# Polarisation transfer in elastic electron–proton scattering

## Statement

Massless electrons of energy $E$ and longitudinal polarisation $h$ scatter by one-photon exchange from unpolarised protons of mass $M$ at rest, leaving at angle $\theta$ with energy $E'$. With $\hbar=c=1$, metric $(+,-,-,-)$ and momentum transfer $q=k-k'$,

$$Q^2=-q^2=2M(E-E')=4EE'\sin^2\frac\theta2,$$

$$\tau=\frac{Q^2}{4M^2},\qquad \frac1\varepsilon=1+2(1+\tau)\tan^2\frac\theta2 .$$

The proton vertex is $F_1\gamma^\mu+iF_2\sigma^{\mu\nu}q_\nu/2M$, with real form factors $G_E=F_1-\tau F_2$, $G_M=F_1+F_2$ and ratio $r=G_E/G_M$. The axes are $\hat l\parallel\mathbf q$, $\hat n\parallel\mathbf k\times\mathbf k'$ and $\hat t=\hat n\times\hat l$.

The recoil polarisation is

$$P_n=0,\qquad P_t=-h\frac{\sqrt{2\varepsilon(1-\varepsilon)\tau}\;r}{\tau+\varepsilon r^2},\qquad P_l=h\frac{\tau\sqrt{1-\varepsilon^2}}{\tau+\varepsilon r^2}. \tag{1}$$

Hence, independently of $h\neq0$,

$$r=-K\frac{P_t}{P_l},\qquad K=\sqrt{\frac{\tau(1+\varepsilon)}{2\varepsilon}}=\frac{E+E'}{2M}\tan\frac\theta2. \tag{2}$$

## Proof

Boost along $\hat l$ to the Breit frame, where $q^0=0$. In components $(0,t,n,l)$ the electron momenta are $\tfrac Q2(w,a,0,\pm1)$, with $w^2=1+a^2$. The boost preserves the transverse momentum $EE'\sin\theta/|\mathbf q|$, where $|\mathbf q|=Q\sqrt{1+\tau}$ in the laboratory, so

$$a^2=\frac{\cot^2(\theta/2)}{1+\tau}=\frac{2\varepsilon}{1-\varepsilon}.$$

For helicity $\lambda/2$, $\lambda=\pm1$, Dirac spinors give the electron current (up to a phase) and the proton current (a matrix in spin space):

$$j^\mu=Q\,(a,w,i\lambda,0),\qquad J^\mu=2MG_M\,(r,\,i\sqrt\tau\,\sigma_n,\,-i\sqrt\tau\,\sigma_t,\,0).$$

The amplitude $j_\mu J^\mu$ is proportional to

$$A=ar-\sqrt\tau\,(\lambda\sigma_t+iw\sigma_n).$$

For an unpolarised target the recoil density matrix is proportional to $AA^\dagger$, and Pauli algebra gives

$$\frac{1-\varepsilon}2AA^\dagger=\tau+\varepsilon r^2-\lambda\sqrt{2\varepsilon(1-\varepsilon)\tau}\;r\,\sigma_t+\lambda\tau\sqrt{1-\varepsilon^2}\,\sigma_l .$$

Averaging over the beam replaces $\lambda$ by $h$, and comparison with $1+\mathbf P\cdot\boldsymbol\sigma$ yields (1). The boost back is collinear with the recoil momentum and leaves $\mathbf P$ unchanged.

Division gives $K=\sqrt\tau\,w/a$. With the initial proton momentum $p$, evaluating $(k+k')\cdot p$ in both frames gives $E+E'=Qw\sqrt{1+\tau}$, which completes (2).

## Inverse problem

**Data.** A beam of 855 MeV is scattered at $Q^2=$ 0.4 GeV². The readings, made up for this exercise, are

| $P_t$ | $P_n$ | $P_l$ |
|---|---|---|
| −0.318 | 0.004 | 0.356 |

Each has an independent standard error $s=$ 0.006. The polarimeter's alignment about $\hat n$ has a further independent standard error of 0.02 rad. The kinematics are taken as error-free. Find $r$ and $h$, and test $\mu r=1$ for a model proton with assumed magnetic moment $\mu=$ 2.8 nuclear magnetons.

**Inversion.** The kinematics give $E'=$ 642 MeV, $\theta=$ 50.5°, $\tau=$ 0.114, $\varepsilon=$ 0.668 and $K=$ 0.377. The reading $P_n$ lies within $s$ of zero. Put $u=-P_t/P_l$ and $b=(1+\varepsilon)/2$. Since $\varepsilon K^2=b\tau$, equations (1) and (2) give

$$r=Ku,\qquad h=\frac{P_l(1+bu^2)}{\sqrt{1-\varepsilon^2}}.$$

**Errors.** To first order,

$$dr=-\frac K{P_l}(dP_t+u\,dP_l),\qquad dh=\frac{-2bu\,dP_t+(1-bu^2)\,dP_l}{\sqrt{1-\varepsilon^2}}.$$

Independent reading errors add in quadrature:

$$s_r=\frac{Ks\sqrt{1+u^2}}{|P_l|},\qquad s_h=s\sqrt{\frac{4b^2u^2+(1-bu^2)^2}{1-\varepsilon^2}}.$$

A misalignment $\delta$ shifts both readings together, $dP_t=-P_l\delta$ and $dP_l=P_t\delta$, so

$$dr=K(1+u^2)\,\delta,\qquad dh=\frac{P_l\,u(\varepsilon+bu^2)}{\sqrt{1-\varepsilon^2}}\,\delta .$$

| Quantity | Value | Reading error | Alignment error | Combined in quadrature |
|---|---|---|---|---|
| $r$ | 0.336 | 0.009 | 0.014 | 0.016 |
| $\mu r$ | 0.942 | 0.024 | 0.038 | 0.045 |
| $h$ | 0.797 | 0.012 | 0.011 | 0.017 |

With reading errors alone, the model's $\mu r$ lies 2.4 standard errors below 1. Including alignment reduces this to 1.3, so the data agree with $\mu r=1$ within two standard errors. At fixed $s$, the reading error of $r$ scales as $1/|h|$, whereas its alignment error is independent of $h$.

The plot below shows $P_l$ and $P_t$ from (1) against $r$ at fixed $\tau=$ 0.114, $\varepsilon=$ 0.668 and the inferred $h=$ 0.797, with the two readings placed at $r=Ku=$ 0.336. As $r$ grows, $P_l$ falls steadily, while $|P_t|$ rises from zero to a broad maximum at $r=\sqrt{\tau/\varepsilon}=$ 0.412. The readings lie near this maximum, where $P_t$ alone says little about $r$, but the ratio $-P_t/P_l=r/K$ fixes it uniquely.

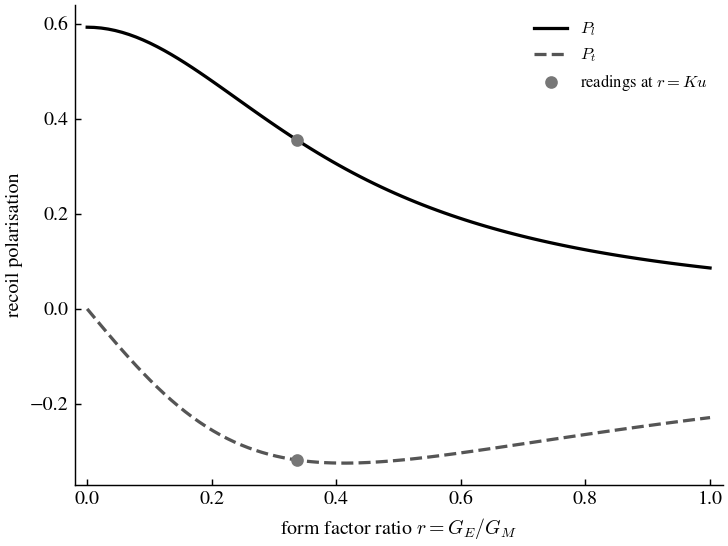

